# Appendix A. Limits and scaling of the decomposition temperature of a nitride under nitrogen

## A.1 Premises and the threshold

Consider one mole of a nitride MN that decomposes into liquid metal and molecular nitrogen,

$$\mathrm{MN(s)}=\mathrm{M(l)}+\tfrac12\,\mathrm{N_2(g)}.$$

Let $H>0$ and $S>0$ be the standard enthalpy and entropy of the reaction in this direction. The standard states are the pure condensed phases at $p_0=1$ bar and the ideal gas at the fugacity $f_0=p_0$, and $R$ is the molar gas constant. Sections A.1 to A.4 rest on four premises, which Sections A.5 to A.8 relax in turn:

1. $H$ and $S$ do not depend on temperature.
2. The chemical potentials of the solid and the liquid do not depend on pressure.
3. The solid is stoichiometric, the liquid is the pure metal, and both are bulk phases.
4. A reservoir holds the N₂ fugacity $f$ fixed.

The chemical potential of N₂ exceeds its standard value by $RT\ell$, where $\ell=\ln(f/f_0)$. Half a mole of gas is formed, so the Gibbs energy of reaction is

$$\Delta G=H-TS+\tfrac12RT\ell=H-T\Sigma,\qquad \Sigma=S-\tfrac12R\ell. \tag{A1}$$

The beginning of decomposition is defined thermodynamically, as the temperature at which $\Delta G$ turns negative. For $\Sigma>0$ this temperature is

$$T_d=\frac{H}{S-\frac{R}{2}\ln(f/f_0)}. \tag{A2}$$

Then $\Delta G=H(1-T/T_d)$: the solid is stable below $T_d$, and the liquid and the gas are stable above it. For $\Sigma\le0$, $\Delta G$ is positive at every temperature and there is no threshold.

The setting is GaN under 1 bar of N₂, taken as $f=f_0$. It is represented by a model nitride with the assumed values $H=$ 150 kJ/mol and $S=$ 130 J/(mol K). All temperatures and crossovers below rest on these assumptions and belong to the model. At $f=f_0$ the threshold is $T_0=H/S=$ 1154 K.

## A.2 Dimensional analysis

The six quantities $T_d$, $H$, $S$, $R$, $f$ and $f_0$ contain three independent dimensions: molar energy, temperature and pressure. By the Buckingham theorem they form three dimensionless groups, which may be chosen as $RT_d/H$, $s=S/R$ and $f/f_0$.

The freedom to choose the standard pressure removes one group. Replacing $f_0$ by $f_0'$ leaves (A1) unchanged if $S$ is replaced by $S-\frac12R\ln(f_0'/f_0)$. The combination

$$f_*=f_0\,e^{2s}$$

is invariant under this replacement. Since $\Sigma=\frac12R\ln(f_*/f)$, the threshold and its inverse, the equilibrium fugacity at a given temperature, are

$$\frac{RT_d}{H}=\frac{2}{\ln(f_*/f)},\qquad f_{\rm eq}(T)=f_*\,e^{-2H/RT}. \tag{A3}$$

Thus $H/R$ sets the scale of temperature and $f_*$ sets the scale of fugacity. In the model $H/R=$ 1.80 × 10⁴ K, $s=$ 15.6 and $f_*=$ 3.81 × 10¹³ bar.

For expansions about the setting it is convenient to measure temperature in units of $T_0$:

$$\theta=\frac{T_d}{T_0}=\frac{1}{1-x},\qquad x=\frac{\ell}{2s}<1. \tag{A4}$$

All nitrides that obey the four premises fall on this one curve. 

## A.3 Regimes of the fugacity

**Near the standard pressure.** Equation (A4) can be written as

$$\theta=1+x+\frac{x^2}{1-x}. \tag{A5}$$

For $|x|\ll1$ the threshold is linear in $\ln f$, with a positive leading correction $x^2$. The linear form $1+x$ equals $(1-x^2)\theta$, so it falls short of $\theta$ by the fraction $x^2$. It meets a relative tolerance $\varepsilon$ for $|x|\le\sqrt\varepsilon$. With $\varepsilon=$ 0.01, the value used throughout, this range extends by a factor of 22.8 in fugacity on either side of 1 bar.

Differentiating (A2) gives the slope at any fugacity,

$$\frac{dT_d}{d\ln f}=\frac{RT_d^2}{2H},\qquad \frac{d\ln T_d}{d\ln f}=\frac{1}{\ln(f_*/f)}. \tag{A6}$$

At 1 bar the slope is 36.9 K per unit of $\ln f$, or 85.0 K per decade. The local exponent of $T_d$ as a function of $f$ is $1/(2s)=$ 0.0320.

**Low fugacity.** For $x\to-\infty$, expansion of (A4) in $1/|x|$ gives

$$T_d=\frac{2H}{R|\ell|}\left[1-\frac{2s}{|\ell|}+O\!\left(\frac{s^2}{\ell^2}\right)\right]. \tag{A7}$$

The threshold tends to zero as the inverse of a logarithm, and $S$ drops out of the leading term. That term exceeds $T_d$ by the fraction $1/|x|$. Its error equals the error $x^2$ of the linear form at $x=-1$, which defines the lower crossover. There the two contributions to $\Sigma$ are equal, $f=f_0e^{-2s}$ and $T_d=T_0/2$.

**High fugacity.** The remainder in (A5) equals the linear term at $x=1/2$, which defines the upper crossover. There $f=f_0e^{s}=\sqrt{f_0f_*}$ and $T_d=2T_0$. Beyond it the threshold approaches a pole at $f_*$. With $\delta=1-f/f_*\ll1$, the expansion $\ln(f_*/f)=\delta+\delta^2/2+\dots$ turns (A3) into

$$T_d=\frac{2H}{R\delta}\left[1-\frac{\delta}{2}+O(\delta^2)\right]. \tag{A8}$$

The pole arises because $f_{\rm eq}$ in (A3) is bounded by $f_*$: under the four premises no temperature raises the equilibrium fugacity to that of a reservoir with $f\ge f_*$.

The table evaluates (A2) and (A6) for the model between the two crossovers.

| $f/f_0$ | $x$ | $T_d$ (K) | Local slope (K per decade) |
|---|---|---|---|
| 2.63 × 10⁻¹⁴ | $-1$ | 576.9 | 21.2 |
| $10^{-6}$ | −0.442 | 800.3 | 40.9 |
| $10^{-3}$ | −0.221 | 945.1 | 57.0 |
| 1 | 0 | 1154 | 85.0 |
| $10^{3}$ | 0.221 | 1481 | 140 |
| 6.17 × 10⁶ | $1/2$ | 2308 | 340 |

## A.4 Regimes of the enthalpy and the entropy

At fixed $S$ and $f$ the threshold is proportional to $H$, so the enthalpy has no crossover. The entropy enters $\theta$ through $x$, and its regimes follow from Section A.3. For $s\gg|\ell|/2$ the threshold is $(H/S)[1+\ell/(2s)+\dots]$ and scales as $1/S$. For $s\ll|\ell|/2$ and $f<f_0$ it saturates at the leading term of (A7). For $f>f_0$ it diverges as $s$ falls to $\ell/2$.

Finite changes $\delta H$ and $\delta S$ move the threshold to $T_d'$, where

$$\frac{T_d'}{T_d}=\frac{1+\delta H/H}{1+\delta S/\Sigma}. \tag{A9}$$

At 1 bar, adding 1 kJ/mol to $H$ raises the threshold by 7.69 K, and adding 1 J/(mol K) to $S$ lowers it by 8.81 K. The two changes cancel when $\delta H=T_d\,\delta S$, so one threshold does not determine $H$ and $S$ separately. Two thresholds $T_1$ and $T_2$ at fugacities $f_1$ and $f_2$ do, because $1/T_d$ is linear in $\ell$:

$$H=\frac{R}{2}\,\frac{\ln(f_2/f_1)}{1/T_1-1/T_2},\qquad S=\frac{H}{T_1}+\frac R2\ln\frac{f_1}{f_0}.$$

By Hess's law $H=A-L-D/2$, where $A$ is the molar enthalpy of atomisation of the nitride, $L$ that of the liquid metal and $D$ that of N₂. Take $A=2N_AE_c$, with $N_A$ the Avogadro constant and $E_c$ the cohesive energy per atom. The compiled value for GaN, $E_c=$ 4.529 eV (Zoroddu 2001), gives $A=$ 874 kJ/mol. At fixed $L$, $D$ and $S$, a relative change in $E_c$ appears in $T_d$ multiplied by $A/H$, which is 5.83 in the model. A relative change $\varepsilon$ in $E_c$ therefore moves $T_0$ by 67.2 K.

## A.5 Heat capacity of reaction

Replace premise 1 by a constant heat capacity of reaction $C$, and let $H$ and $S$ denote the values at $T_0$. The enthalpy becomes $H+C(T-T_0)$ and the entropy becomes $S+C\ln(T/T_0)$. Inserting them in (A1) and dividing $\Delta G=0$ by $H$ gives

$$(1-x)\,\theta=1-c\,\psi(\theta),\qquad c=\frac CS,\qquad \psi(\theta)=\theta\ln\theta-\theta+1. \tag{A10}$$

The threshold is the root on the branch through $\theta=1$, $x=0$. Since $\psi'=\ln\theta$, the function $\psi$ falls from 1 to 0 on $0<\theta\le1$ and rises without bound for $\theta>1$.

Write $\theta_0=1/(1-x)$ for the result at $c=0$, so that $\theta/\theta_0=1-c\psi(\theta)$. A negative $c$ raises the threshold on both sides of the standard pressure, and a positive $c$ lowers it. At $f=f_0$ there is no shift, because $H$ and $S$ are referred to $T_0$. For $f<f_0$ the relative shift is smaller in magnitude than $|c|$.

**Small corrections.** Iterating (A10) once for small $c$, and using $\psi\simeq(\theta-1)^2/2$ for small $x$, gives

$$\theta=\theta_0\left[1-c\,\psi(\theta_0)\right]+O(c^2),\qquad \theta=1+x+\left(1-\frac c2\right)x^2+O(x^3). \tag{A11}$$

The heat capacity leaves the slope at 1 bar unchanged, and its contribution to the curvature in $x$ matches that of (A5) in magnitude at $|c|=2$. Away from 1 bar, the correction in (A10) becomes as large as the leading term when $|c|\psi=1$.

**Low fugacity.** For $c<1$ and $x\to-\infty$, $\theta$ tends to zero and $\psi$ to 1, so that $\theta\simeq(1-c)/|x|$. The leading term of (A7) survives with $H$ replaced by $H-CT_0$.

**High fugacity.** Solving (A10) for $x$ and differentiating gives

$$\frac{dx}{d\theta}=\frac{1+c(\theta-1)}{\theta^2}.$$

For $c>0$, $x$ grows as $c\ln\theta$ at large $\theta$, and the pole disappears. For $c<0$, $x$ has a maximum where the reaction enthalpy vanishes:

$$\theta_m=1+\frac1{|c|},\qquad x_m=1-|c|\ln\!\left(1+\frac1{|c|}\right). \tag{A12}$$

The pole is then replaced by a turning point, and there is no threshold for $x>x_m$. For $|c|\ll1$, $x_m=1-|c|\ln(1/|c|)-c^2+\dots$ approaches the former pole. For $|c|\gg1$, $x_m=1/(2|c|)-1/(3c^2)+\dots$ approaches the standard pressure.

**Numbers.** Assume molar heat capacities $C_l$ for the liquid and $C_g$ for N₂, with $C_l/R=$ 3 and $C_g/R=$ 4. For the solid take the Debye heat capacity of two atoms per formula unit as the value at constant pressure. With the Debye temperature $\Theta$ and $z=\Theta/T_0$,

$$C_s=\frac{18R}{z^3}\int_0^z\frac{t^4\,dt}{4\sinh^2(t/2)}=6R\left[1-\frac{z^2}{20}+O(z^4)\right],$$

because the integrand is $t^2-t^4/12+\dots$ The compiled value for GaN, $\Theta=$ 600 K (Ioffe Institute), gives $C_s/R=$ 5.92 to this order. Hence $C=C_l+C_g/2-C_s=$ −7.64 J/(mol K), $c=$ −0.0588 and $x_m=$ 0.830.

At $f/f_0=10^{-6}$ the root of (A10) lies 2.44 K above the value from (A2), and the first form of (A11) gives 2.48 K. At $f/f_0=10^{3}$ the corresponding shifts are 3.27 K and 3.21 K.

The fugacity is varied in the figure across both crossovers, $x=-1$ and $x=1/2$, to compare (A2), its linear form and the root of (A10) at fixed $H=$ 150 kJ/mol, $S=$ 130 J/(mol K) and $c=$ −0.0588. The linear form holds only near 1 bar, where $T_d=T_0$, and falls below (A2) on both sides. The heat capacity raises the threshold much less than this curvature does: in the range shown, its relative effect exceeds $\varepsilon=$ 0.01 only above $f/f_0=$ 1.60 × 10⁵.

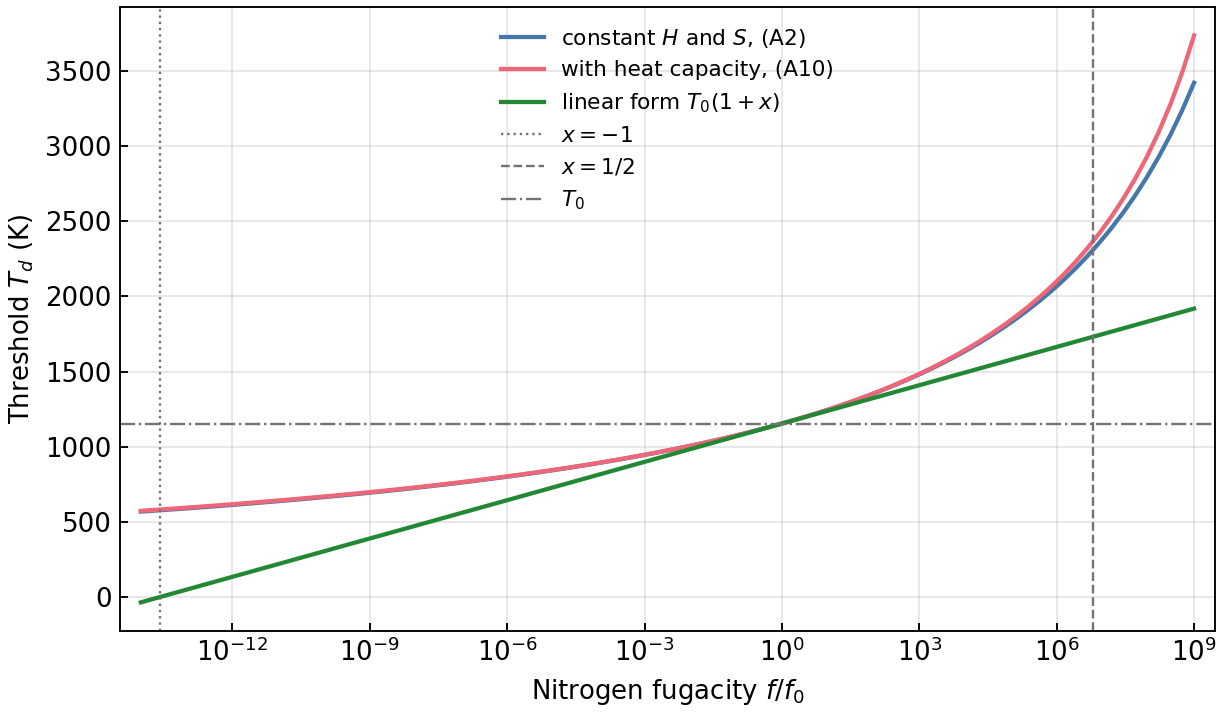

## A.6 Pressure in place of fugacity

Restore premise 1, and let the gas be pure N₂ at the pressure $p$, with molar volume $RT/p+B$ and constant $B$. Integrating the excess volume $B$ over pressure gives $\ln(f/p)=Bp/RT$. Replace premise 2 by incompressible condensed phases with molar volumes $V_s$ and $V_l$, which adds $\Delta V(p-p_0)$ to $\Delta G$, where $\Delta V=V_l-V_s$. Neither addition to $\Delta G$ depends on temperature, so the threshold keeps a closed form:

$$T_d=\frac{H-p_0\Delta V+vp}{\Sigma_p},\qquad v=\Delta V+\frac B2,\qquad \Sigma_p=\frac R2\ln\frac{f_*}{p}. \tag{A13}$$

This holds for $p<f_*$, and $v>0$ is assumed from here on. Relative to (A2) with $f=p$, the threshold is multiplied by $1+(vp-p_0\Delta V)/H$. The volume thus introduces a new pressure scale, $p_H=H/v$. For $p\ll p_H$ the relative correction is linear in $p$, and at $p=p_0$ it equals $Bp_0/(2H)$. For $p\gg p_H$ the threshold is $vp/\Sigma_p$, with the relative correction $(H-p_0\Delta V)/(vp)$.

The slope has its own crossover. Differentiating (A13) gives

$$\frac{dT_d}{d\ln p}=\frac{\frac12RT_d+vp}{\Sigma_p}.$$

The first term is the logarithmic response of Section A.3, and the second is the work against the volume $v$. They are equal at the pressure $p_\times$ for which $vp_\times=RT_d/2$. Eliminating $T_d$ with (A13) shows that this crossover is the smaller root of

$$vp_\times\left[\ln\frac{f_*}{p_\times}-1\right]=H-p_0\Delta V. \tag{A14}$$

Assume $B=$ 30 cm³/mol, $V_s=$ 14 cm³/mol and $V_l=$ 12 cm³/mol, so that $v=$ 13 cm³/mol. At 1 bar the threshold rises by 0.0115 K. The slope crosses over at $p_\times=$ 0.532 GPa, where $T_d=$ 1663 K; (A2) with $f=p$ gives 1590 K at that pressure. The scale $p_H=$ 11.5 GPa is higher. 

## A.7 Activity of the metal and size of the crystal

Return to (A1) and relax premise 3. Give the metal in the bulk liquid a fixed activity $a\le1$, which adds $RT\ln a$ to $\Delta G$. Let the solid be a sphere of radius $r$ with an isotropic, constant surface energy $\gamma$. The sphere contains $n=4\pi r^3/(3V_s)$ moles, and its chemical potential rises by $d(4\pi r^2\gamma)/dn=2\gamma V_s/r$. The threshold becomes

$$T_d=\frac{H\,(1-r_*/r)}{S-\frac R2\ln(a^2f/f_0)},\qquad r_*=\frac{2\gamma V_s}{H}. \tag{A15}$$

**Activity.** The activity enters through $a^2f$, so lowering $a$ tenfold acts as a hundredfold reduction of the fugacity. For a bulk crystal at $f=f_0$, $\theta=1/(1+|\ln a|/s)$. With $y=1-a$, its two limits are

$$\theta=1-\frac ys+O(y^2)\quad(y\ll1),\qquad \theta=\frac{s}{|\ln a|}\left[1-\frac{s}{|\ln a|}+\dots\right]\quad(|\ln a|\gg s).$$

They are separated by $|\ln a|=s$, that is $a=$ 1.62 × 10⁻⁷ in the model, where the threshold is halved. An activity of $1/2$ lowers it by 49.0 K.

**Size.** The radius enters as the factor $1-r_*/r$, so the relative depression is $r_*/r$ at every fugacity and activity. It vanishes in the bulk limit, and the threshold falls to zero as $r$ decreases to $r_*$. With an assumed $\gamma=$ 2 J/m², the model has $r_*=$ 0.373 nm. A crystal of radius 10 nm under 1 bar then has a threshold 43.1 K below $T_0$.

## A.8 A closed vessel in place of the reservoir

Keep premises 1 to 3 and enclose $n_s$ moles of nitride with $n_g$ moles of N₂. Take the gas to be ideal N₂ in a fixed volume, filled so that its pressure reaches $p_0$ at $T_0$. When a fraction $\xi$ of the solid has decomposed, the gas contains $n_g+\xi n_s/2$ moles. With $\theta=T/T_0$ and the new group $\nu=n_s/(2n_g)$, the pressure is $p=p_0\,\theta\,(1+\nu\xi)$. Equating it to $f_{\rm eq}$ of (A3) gives

$$F(\theta)\equiv2s\left(1-\frac1\theta\right)-\ln\theta=\ln(1+\nu\xi). \tag{A16}$$

For $2s>1$, as in the model, $F$ increases through zero at $\theta=1$. Decomposition still begins at $T_0$, but it now extends over an interval that ends at the value $\theta_e$ for which $\xi=1$. Put $\lambda=\ln(1+\nu)$. Inverting the expansion $F=(2s-1)(\theta-1)-(2s-\frac12)(\theta-1)^2+\dots$ gives

$$\theta_e-1=\frac{\lambda}{2s-1}+\frac{(2s-\frac12)\,\lambda^2}{(2s-1)^3}+O(\lambda^3). \tag{A17}$$

For $\nu\ll1$, $\lambda=\nu-\nu^2/2+\dots$, so the width of the interval is $T_0\nu/(2s-1)$ to leading order, and the sharp threshold of the reservoir is recovered as $\nu\to0$. For $\nu\gg1$, $\lambda=\ln\nu+1/\nu+\dots$, and the width grows logarithmically as long as $\lambda\ll2s-1$. The crossover is at $\nu=1$, where the solid can release as much nitrogen as the vessel first held. There (A16) gives a width of 27.1 K for the model, and (A17) gives 27.0 K.

Since $F'=(2s-\theta)/\theta^2$, the function $F$ has the maximum $2s-1-\ln 2s$ at $\theta=2s$. If $\lambda$ exceeds this value, some solid remains at every temperature. In the model this requires $\nu$ above 4.48 × 10¹¹.

## A.9 Comparison of the scales

The parameters can be compared by the value at which each changes the temperature by the fraction $\varepsilon$. From (A4), the fugacity does so at $\ell=-2s\varepsilon/(1-\varepsilon)$ and at $\ell=2s\varepsilon/(1+\varepsilon)$. From (A10), a negative heat capacity does so where $-c\psi(\theta)=\varepsilon$, with $x=1-(1+\varepsilon)/\theta$. Equation (A13) gives $p=(\varepsilon H+p_0\Delta V)/v$, (A15) gives $a=\exp[-s\varepsilon/(1-\varepsilon)]$ and $r=r_*/\varepsilon$, and (A16) gives $\nu=e^{F(1+\varepsilon)}-1$.

| Parameter | Group | Compared with | Change of $\varepsilon=$ 0.01 reached at |
|---|---|---|---|
| Fugacity | $x$ | $T_0$ | $f/f_0=$ 0.729 and 1.36 |
| Heat capacity | $c\psi$ | (A2) at the same $f$ | $f/f_0=$ 6.37 × 10⁻¹⁶ and 1.60 × 10⁵ |
| Volume terms | $vp/H$ | (A2) with $f=p$ | $p=$ 115 MPa |
| Metal activity | $(\ln a)/s$ | $T_0$ | $a=$ 0.854 |
| Crystal radius | $r_*/r$ | $T_0$ | $r=$ 37.3 nm |
| Closed vessel, end of the interval | $\nu$ | $T_0$ | $\nu=$ 0.349 |

For a bulk crystal beside its pure liquid metal under a reservoir at 1 bar, the activity, size and vessel corrections vanish, and so does the heat-capacity correction with $H$ and $S$ referred to $T_0$. The remaining shift, 0.0115 K from the non-ideality of the gas, is smaller than the 7.69 K produced by a change of 1 kJ/mol in $H$. To within that shift, the model nitride begins to decompose at $H/S=$ 1154 K.